# Saturated drift velocity from one optical phonon

Dear colleague,

The drift velocity of hot electrons that exchange energy and momentum with one randomising optical phonon saturates at

$$v_{\rm sat}=\sqrt{\frac{\hbar\omega}{m}\tanh\frac{\hbar\omega}{2k_BT}} .$$

I derive this twice. The first route balances the mean momentum and energy of all carriers at one instant. The second follows a single electron from one phonon event to the next. After that I separate the assumptions of the two routes and work out what one of them costs.

## The model and its conventions

The system is a model n-type drift layer, standing in for 3C-SiC at 450 K. Its numbers belong to the model. The phonon energy is assumed to be $\hbar\omega=$ 100 meV, the same for all phonon wavevectors. The conduction band has three equivalent ellipsoidal valleys along the cubic axes, with an assumed longitudinal mass of 0.7 $m_e$ and an assumed transverse mass of 0.25 $m_e$. I first write a single mass $m$, and then show which average of the two it is.

The field has magnitude $F$, and $e>0$ is the elementary charge. Velocities are counted positive along the force on the electron, so the force is $+eF$. The phonons stay in equilibrium at the lattice temperature $T$, with occupation

$$N=\frac{1}{e^{\hbar\omega/k_BT}-1}.$$

A carrier emits a phonon at the rate $(N+1)/\tau_0$ and absorbs one at the rate $N/\tau_0$. The total event rate is therefore

$$\Gamma=\frac{2N+1}{\tau_0}.$$

"Randomising" means that the velocity after an event has zero mean, whatever it was before. "Hot" means that every carrier counted has enough energy to emit. At a given field all carriers share one value of $\tau_0$, but this value may change as the field changes the mean carrier energy.

The occupation enters through the identity

$$2N+1=\frac{e^{\hbar\omega/k_BT}+1}{e^{\hbar\omega/k_BT}-1}=\coth\frac{\hbar\omega}{2k_BT}.$$

## First derivation: balances of the whole population

**Momentum.** Let $v$ be the mean velocity. The field adds momentum $eF$ per carrier and unit time. In a short time $dt$ a fraction $\Gamma\,dt$ of the carriers undergoes an event. Since the rate is common to all, these carriers had mean momentum $mv$ before the event, and they have zero mean momentum after it. Hence

$$\frac{d(mv)}{dt}=eF-\frac{2N+1}{\tau_0}\,mv .$$

Emission and absorption both destroy momentum, so their rates add. In the steady state

$$eF=\frac{2N+1}{\tau_0}\,mv. \tag{1}$$

**Energy.** The field does work $eFv$ per carrier and unit time. Emission removes $\hbar\omega$ and absorption returns it, so here the rates subtract. With $W$ the mean carrier energy,

$$\frac{dW}{dt}=eFv-\hbar\omega\left(\frac{N+1}{\tau_0}-\frac{N}{\tau_0}\right)=eFv-\frac{\hbar\omega}{\tau_0}.$$

In the steady state

$$eFv=\frac{\hbar\omega}{\tau_0}. \tag{2}$$

**Elimination.** Multiply (1) by $v$ and equate the result to (2):

$$\frac{2N+1}{\tau_0}\,mv^2=\frac{\hbar\omega}{\tau_0}.$$

The time $\tau_0$ cancels, and the field has already dropped out. Therefore

$$v^2=\frac{\hbar\omega}{m(2N+1)}=\frac{\hbar\omega}{m}\tanh\frac{\hbar\omega}{2k_BT},$$

and the positive root is $v_{\rm sat}$.

**Why this is a saturation.** Equations (1) and (2) are two conditions. Besides $v$, they fix the scattering time:

$$\tau_0=\frac{\sqrt{m\hbar\omega(2N+1)}}{eF}. \tag{3}$$

If $\tau_0$ were a fixed constant, (3) would hold at a single field. A plateau over a range of fields requires $1/\tau_0$ to grow with the mean energy, so that the carriers heat until (3) is met. Take the rate law $1/\tau_0=B\sqrt W$ with constant $B$. Inserting $v$ from (1) into the energy equation gives

$$\frac{dW}{dt}=\frac{e^2F^2}{m(2N+1)B\sqrt W}-\hbar\omega B\sqrt W .$$

The right side falls steadily with $W$ and has one zero,

$$W=\frac{e^2F^2}{m\hbar\omega(2N+1)B^2}.$$

Below this energy the carriers heat, and above it they cool, so the steady state is stable when the momentum follows (1) at each instant. The mean energy rises as $F^2$, the event rate rises as $F$, and the velocity stays at $v_{\rm sat}$.

**Which mass.** Let each event send the carrier into any of the three valleys with equal probability. Then each valley holds one third of the carriers. For a force along the unit vector $\mathbf n$, valley $i$ has the inverse mass $1/m_i=\mathbf n\cdot M_i^{-1}\mathbf n$, where $M_i$ is its mass tensor. Equation (1) holds in each valley and gives $v_i=eF/(m_i\Gamma)$. The mean velocity contains the mean of $1/m_i$. Since the three inverse tensors add up to a multiple of the unit matrix, this mean does not depend on $\mathbf n$:

$$\frac1m=\frac13\left(\frac1{m_l}+\frac2{m_t}\right).$$

The energy balance contains the mean velocity alone, so this harmonic average is the mass in the result. For the model, $m=$ 0.318 $m_e$.

## Second derivation: one electron, flight by flight

Now follow one electron. Between events it moves with constant acceleration $a=eF/m$ along the force. An event occurs with probability $\Gamma\,dt$ in each interval $dt$, independent of the electron's velocity and of the time since the last event. The flight times then have the probability density $\Gamma e^{-\Gamma t}$, with

$$\langle t\rangle=\int_0^\infty t\,\Gamma e^{-\Gamma t}dt=\frac1\Gamma,\qquad
\langle t^2\rangle=\int_0^\infty t^2\,\Gamma e^{-\Gamma t}dt=\frac2{\Gamma^2}.$$

**Distance.** A flight starts with a velocity $\mathbf u$ whose component along the force is $u_\parallel$. In the time $t$ the electron advances by $u_\parallel t+\tfrac12at^2$. The first term averages to zero, because $u_\parallel$ has zero mean and $t$ does not depend on it. Over many flights, the drift velocity is total distance over total time:

$$v=\frac{\tfrac12a\langle t^2\rangle}{\langle t\rangle}=\frac a\Gamma. \tag{4}$$

**Energy gained.** During the flight the kinetic energy changes by

$$\frac m2\left[(u_\parallel+at)^2-u_\parallel^2\right]=m a\,u_\parallel t+\frac m2a^2t^2 .$$

The first term again averages to zero. The mean gain per flight is

$$\frac m2a^2\langle t^2\rangle=\frac{ma^2}{\Gamma^2}. \tag{5}$$

**Energy lost.** Given that an event occurs, it is an emission with probability $(N+1)/(2N+1)$ and an absorption with probability $N/(2N+1)$. The mean energy passed to the lattice per event is

$$\bar w=\hbar\omega\,\frac{(N+1)-N}{2N+1}=\frac{\hbar\omega}{2N+1}=\hbar\omega\tanh\frac{\hbar\omega}{2k_BT}. \tag{6}$$

**Stationarity.** The mean energy at the start of a flight must be the same from one flight to the next. So (5) equals (6):

$$m\left(\frac a\Gamma\right)^2=\hbar\omega\tanh\frac{\hbar\omega}{2k_BT}.$$

By (4) the bracket is the drift velocity, and

$$v=\sqrt{\frac{\hbar\omega}{m}\tanh\frac{\hbar\omega}{2k_BT}}=v_{\rm sat}.$$

This route gives the result a direct reading: $mv_{\rm sat}^2$ is the mean energy that one phonon event passes to the lattice. With three valleys, both the mean distance and the mean energy gain contain the average of $1/m_i$, and the same harmonic mass follows.

## Numbers for the model

At 450 K the phonon occupation is $N=$ 0.0821. The mean energy passed on per event is 85.9 meV, out of a phonon energy of 100 meV. The saturated velocity is 2.18 × 10⁷ cm/s. At a field of 200 kV/cm, equation (3) requires $\tau_0=$ 22.9 fs.

| $T$ (K) | $N$ | $v_{\rm sat}$ (cm/s) |
|---|---|---|
| 300 | 0.0213 | 2.30 × 10⁷ |
| 450 | 0.0821 | 2.18 × 10⁷ |
| 600 | 0.169 | 2.03 × 10⁷ |

For $k_BT\ll\hbar\omega$ the hyperbolic tangent tends to 1 and $v_{\rm sat}\to\sqrt{\hbar\omega/m}$. For $k_BT\gg\hbar\omega$ it tends to its argument and $v_{\rm sat}\to\hbar\omega/\sqrt{2mk_BT}$. In between, with $m$ and $\hbar\omega$ independent of temperature, the logarithmic slope is

$$\frac{d\ln v_{\rm sat}}{d\ln T}=-\frac{\hbar\omega/2k_BT}{\sinh(\hbar\omega/k_BT)},$$

which equals −0.197 for the model at 450 K.

The saturated velocity stays below both limiting forms and passes smoothly from one to the other as the lattice temperature rises. The curves are drawn for $\hbar\omega=$ 100 meV and $m=$ 0.318 $m_e$. The two limits cross at $k_BT=\hbar\omega/2$, here 580 K, where the full result is 0.873 times their common value.

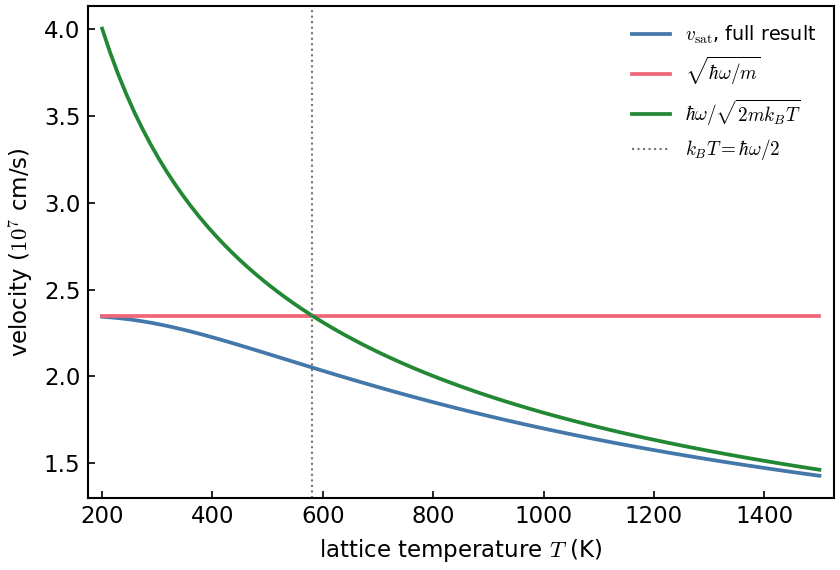

The slope suggests an analysis of your velocity data that needs no mass. Take plateau velocities at $T_1$ and $T_2=2T_1$, and call their ratio $r=v(T_1)/v(T_2)$. With $u=\hbar\omega/2k_BT_2$, the double-argument formula for the hyperbolic tangent gives

$$r^2=\frac{\tanh2u}{\tanh u}=\frac{2}{1+\tanh^2u},
\qquad
\hbar\omega=2k_BT_2\,{\rm artanh}\sqrt{\frac2{r^2}-1}.$$

The model requires $1<r<\sqrt2$. Its own velocities at 300 K and 600 K give $r=$ 1.13, and the formula returns the phonon energy of 100 meV that was put in.

## What each route assumes

Both routes assume phonons in equilibrium at $T$, one phonon energy, parabolic valleys, randomising events and carriers that can all emit. They differ in how they use the common rate.

**The balance route** needs no distribution of flight times. It needs the mean of a product to equal the product of the means. To see this, let $\tau_0$ depend on the energy $\varepsilon$ of the individual carrier, and take $\varepsilon\gg\hbar\omega$, so that emission and absorption share the same $\tau_0(\varepsilon)$. In one spherical valley the balances become

$$eF=m(2N+1)\left\langle\frac{v_\parallel}{\tau_0}\right\rangle,\qquad eFv=\hbar\omega\left\langle\frac1{\tau_0}\right\rangle,$$

where $v_\parallel$ is the velocity component of one carrier along the force and $v=\langle v_\parallel\rangle$. Eliminating $F$ gives

$$v^2=\frac{\hbar\omega}{m(2N+1)\,C},\qquad C=\frac{\langle v_\parallel/\tau_0\rangle}{v\,\langle1/\tau_0\rangle}. \tag{7}$$

The first derivation sets $C=1$.

**The flight route** needs no separate momentum balance. It needs flight times that are independent of the starting velocity and exponentially distributed. For independent flight times of any other distribution, (4) and (5) before insertion of the moments give

$$v^2=\frac{\bar w}{m}\,\frac{\langle t^2\rangle}{2\langle t\rangle^2}.$$

The exponential law makes the last factor equal to 1. Flights of one fixed duration would make it $1/2$. The memoryless character of the events is therefore part of the result.

## The cost of the common rate

Let the rate of each carrier now follow its own energy, $1/\tau_0=B\sqrt\varepsilon$, again in one spherical parabolic valley. This breaks the common rate of the first route and the independent flight times of the second. The constant $C$ then follows from the Boltzmann equation.

Write the distribution as $f_0(\varepsilon)+f_1(\varepsilon)\cos\theta$, with $\theta$ the angle between velocity and force, and let $s=\sqrt{2\varepsilon/m}$ be the speed. Randomising events relax $f_1$ at the rate $(2N+1)/\tau_0$, so to leading order

$$f_1=-\frac{eF\tau_0 s}{2N+1}\,\frac{df_0}{d\varepsilon}.$$

In the steady state no net current of carriers crosses any energy. The field drives carriers upward at the rate $eFs\cos\theta$, and the average of $\cos^2\theta$ over directions is $1/3$. Phonons drive them downward at the mean rate $\hbar\omega/\tau_0$. With the density of states cancelled, zero net current reads

$$\frac{e^2F^2\tau_0s^2}{3(2N+1)}\,\frac{df_0}{d\varepsilon}=-\frac{\hbar\omega}{\tau_0}\,f_0 .$$

Inserting $\tau_0$ and $s$ makes the ratio of $df_0/d\varepsilon$ to $f_0$ a constant. Hence

$$f_0\propto e^{-\varepsilon/k_BT_e},\qquad k_BT_e=\frac{2e^2F^2}{3m\hbar\omega(2N+1)B^2}.$$

The electron temperature $T_e$ rises as $F^2$. At high field $\hbar\omega/k_BT_e$ therefore tends to zero, and so does $f_1/f_0$, which falls as $1/F$. These are the two conditions under which the leading-order steps were taken.

For the averages put $x=\varepsilon/k_BT_e$. The density of states is proportional to $\sqrt x$, and the drift is carried with the weight $\sqrt x\,s f_1\propto xe^{-x}$. Since $1/\tau_0\propto\sqrt x$,

$$C=\frac{\int_0^\infty x^{3/2}e^{-x}dx}{\int_0^\infty xe^{-x}dx}\cdot
\frac{\int_0^\infty x^{1/2}e^{-x}dx}{\int_0^\infty xe^{-x}dx}
=\frac{3\sqrt\pi}4\cdot\frac{\sqrt\pi}2=\frac{3\pi}8 .$$

Here $C$ exceeds 1 because the drift is weighted toward fast carriers, which also scatter more often. By (7),

$$v=\sqrt{\frac8{3\pi}}\;v_{\rm sat},$$

so the plateau is lower by the factor 0.921. For one spherical valley with the mass $m$ of the model, this gives 2.01 × 10⁷ cm/s at 450 K.

The factor contains neither field nor lattice temperature. The velocity still saturates, and the hyperbolic tangent keeps its place. In your data, the ratio $r$ therefore yields the same $\hbar\omega$ under either rate law, while the absolute plateau yields the product $mC$. A mass can be read from it after the rate law has been chosen.